**Coupling and match of a four-finger Lange coupler**

Four parallel fingers, numbered 1 to 4 across the coupler, are joined into two conductors: a (fingers 1 and 3) and b (fingers 2 and 4). The aim is to express the midband coupling and the matching condition through Ze and Zo, the even- and odd-mode impedances of an isolated pair of adjacent fingers. Pause at each "Predict" and write down your answer before reading on.

**Premises and conventions**

1. The line is lossless, and all its modes travel at one speed v.
2. The fingers have equal widths and gaps. Mutual capacitance exists between nearest neighbours alone, with the value Cm per unit length in each gap.
3. Joined fingers have the same voltage at every position along the coupler.
4. An outer finger has ground capacitance Cg per unit length. Cg and Cm are the same as in the isolated pair.
5. An inner finger has the smaller ground capacitance Ch = Cg − CgCm/(Cg + Cm). This is a separate closure assumption; nearest-neighbour coupling does not imply it.
6. Time dependence is exp(iωt). Every port is terminated in the real impedance Z0. Mode impedances are voltage to ground divided by the current in one conductor.

**Step 1. From capacitance to impedance**

Let the column V hold the conductor voltages and Q = 𝐂V the charges per unit length, where 𝐂 is the capacitance matrix. Charge conservation reads ∂I/∂x = −∂Q/∂t. For a forward wave depending on x − vt, the right side is v ∂Q/∂x, so the wave current is I = vQ = v𝐂V. A mode with capacitance K per conductor therefore has impedance 1/(vK).

Predict: what are the even and odd capacitances of an isolated pair?

In the even mode the two voltages are equal, so the gap capacitance carries no charge. In the odd mode they are opposite, and the gap sees twice the voltage of one finger. Hence

1/(vZe) = Cg
1/(vZo) = Cg + 2Cm

Solving for the two capacitances gives

Cg = 1/(vZe)
Cm = (1/Zo − 1/Ze)/(2v)

Since Cm > 0, Ze > Zo.

**Step 2. Join the four fingers**

Predict: how many gaps separate conductor a from conductor b?

All three do: 1–2, 2–3 and 3–4 each join a finger of a to a finger of b. Each conductor also contains one outer and one inner finger. Adding the charges of joined fingers gives

Qa = (Cg + Ch + 3Cm)Va − 3Cm Vb
Qb = (Cg + Ch + 3Cm)Vb − 3Cm Va

Set Vb = Va for the even mode and Vb = −Va for the odd mode. The capacitances per conductor are

K₊ = Cg + Ch
K₋ = Cg + Ch + 6Cm

**Step 3. Express the new impedances through the old ones**

Write Ke = 1/(vZe) = Cg and Ko = 1/(vZo) = Cg + 2Cm. Then Cm = (Ko − Ke)/2 and Cg + Cm = (Ko + Ke)/2. Premise 5 gives

K₊ = 2Ke − Ke(Ko − Ke)/(Ko + Ke)
   = Ke(3Ke + Ko)/(Ke + Ko)

Adding 6Cm = 3(Ko − Ke) gives

K₋ = [3Ke² + KeKo + 3(Ko² − Ke²)]/(Ke + Ko)
   = Ko(3Ko + Ke)/(Ke + Ko)

Predict: what happens to the factors of v when these are inverted?

They cancel from the relation between impedances. With Z₊ = 1/(vK₊) and Z₋ = 1/(vK₋),

Z₊ = Ze(Ze + Zo)/(3Zo + Ze)
Z₋ = Zo(Ze + Zo)/(3Ze + Zo)

The four fingers now act as two identical coupled conductors with mode impedances Z₊ and Z₋.

**Step 4. Solve one mode**

Take a line of impedance Z and electrical length θ = ωℓ/v. Its voltage and current are sums of forward and backward waves:

V(x) = A exp(−iωx/v) + B exp(iωx/v)
Z I(x) = A exp(−iωx/v) − B exp(iωx/v)

Eliminating A and B in favour of the values at x = ℓ gives

V(0) = V(ℓ) cos θ + iZ I(ℓ) sin θ
I(0) = I(ℓ) cos θ + i[V(ℓ)/Z] sin θ

The far load sets I(ℓ) = V(ℓ)/Z0. Let z = Z/Z0. The incident wave at the near end is [V(0) + Z0 I(0)]/2 and the reflected wave is [V(0) − Z0 I(0)]/2. Dividing the reflected wave and V(ℓ) by the incident wave gives the reflection Γ and transmission T:

D = 2 cos θ + i(z + 1/z) sin θ
Γ = i(z − 1/z) sin θ/D
T = 2/D

**Step 5. Superpose the modes**

Number the ports: 1 is the near end of a, 2 the near end of b, 3 the far end of a, and 4 the far end of b. A unit wave entering port 1 alone is an even excitation (1/2, 1/2) plus an odd excitation (1/2, −1/2). Therefore

S11 = (Γ₊ + Γ₋)/2
S21 = (Γ₊ − Γ₋)/2
S31 = (T₊ + T₋)/2
S41 = (T₊ − T₋)/2

Predict: which relation between Z₊ and Z₋ removes the input reflection?

Let p = Z₊/Z0 and q = Z₋/Z0. Putting S11 over a common denominator gives

S11 = i sin θ (pq − 1)[(p + q) cos θ + i(pq + 1) sin θ]/(pq D₊D₋)

The square bracket cannot vanish: p and q are positive, and cos θ and sin θ are never both zero. Whenever sin θ ≠ 0, match thus requires pq = 1, that is, Z0² = Z₊Z₋. Conversely, pq = 1 makes S11 zero at every θ. It also makes D₊ = D₋, so T₊ = T₋ and S41 = 0: port 4 is isolated.

Insert the impedances from Step 3:

**Z0² = ZeZo(Ze + Zo)²/[(3Zo + Ze)(3Ze + Zo)]**

**Step 6. Find the midband coupling**

Midband means a quarter-wave coupler, θ = π/2. Under match, Γ₋ = −Γ₊, so S21 = Γ₊. Define the voltage coupling as C = S21. Then

C = (p − 1/p)/(p + 1/p) = (Z₊ − Z₋)/(Z₊ + Z₋)

The last equality uses 1/p = q.

Predict: which factors cancel when Z₊ and Z₋ are inserted?

The common factor Ze + Zo cancels, and so does the common denominator (3Zo + Ze)(3Ze + Zo). What remains is

Z₊ − Z₋ ∝ Ze(3Ze + Zo) − Zo(3Zo + Ze) = 3(Ze² − Zo²)
Z₊ + Z₋ ∝ Ze(3Ze + Zo) + Zo(3Zo + Ze) = 3(Ze² + Zo²) + 2ZeZo

with the same proportionality factor in both lines. Hence

**C = 3(Ze² − Zo²)/[3(Ze² + Zo²) + 2ZeZo]**

The through wave is S31 = 2/[i(p + 1/p)] = −i√(1 − C²). It lags the coupled wave by a quarter cycle, and |S21|² + |S31|² = 1.

**Step 7. Invert the result for design**

Let r = Ze/Zo. The coupling formula becomes

3(1 − C)r² − 2Cr − 3(1 + C) = 0

For 0 < C < 1 the product of the roots is negative, so one root is positive:

r = [C + √(9 − 8C²)]/[3(1 − C)]

The matching condition then fixes the scale:

Zo = Z0 √[(3 + r)(3r + 1)/r]/(1 + r)
Ze = rZo

**Numerical illustration: a balanced amplifier coupler at 15 GHz**

Consider a model coupler for a balanced amplifier on silicon carbide, with Z0 = 50 Ω and equal power division, C = 1/√2. All modes share an assumed effective permittivity of 6, so v = c/√(6), where c is the speed of light in vacuum. The length and capacitances below belong to this model.

Predict: must Ze/Zo be larger or smaller than in a coupler made from a single pair?

For a single pair, Z₊ and Z₋ are Ze and Zo themselves, so C = (r − 1)/(r + 1) and r = (1 + C)/(1 − C) = 5.83. The four-finger formula gives the smaller ratio r = 3.35. The design values are:

- Even-mode impedance of an adjacent pair: Ze = 176 Ω
- Odd-mode impedance of an adjacent pair: Zo = 52.6 Ω
- Outer-finger ground capacitance: Cg = 46.4 pF/m
- Inner-finger ground capacitance: Ch = 21.3 pF/m
- Capacitance of each gap: Cm = 54.5 pF/m
- Quarter-wave length: ℓ = v/(4f) = 2.04 mm, where f is the frequency

The four-finger curve lies above that of a single pair at every ratio r > 1 shown, and it reaches equal power division at r = 3.35 instead of r = 5.83. Plotted is the voltage coupling C against r = Ze/Zo, with θ = π/2 and each coupler matched to Z0.

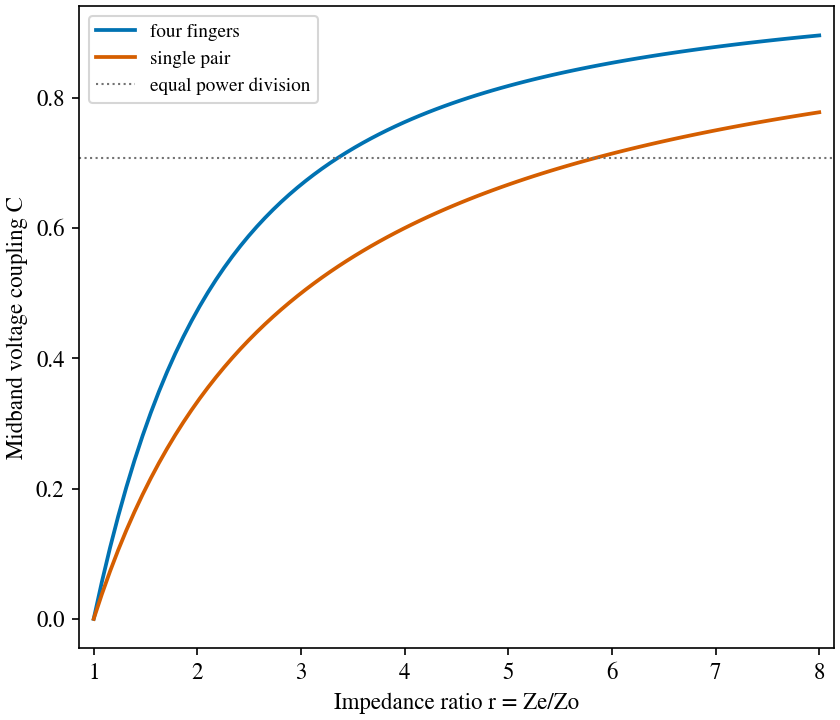

Connect identical amplifiers, each with input reflection Γa, to ports 2 and 3. These ports are matched and, by symmetry, isolated from each other. The wave returning to port 1 is therefore

Γa(S21² + S31²) = Γa(2C² − 1) = 0

The two reflections cancel at the input because the through path is traversed twice, which reverses the sign of its contribution, while equal power division makes the two magnitudes equal.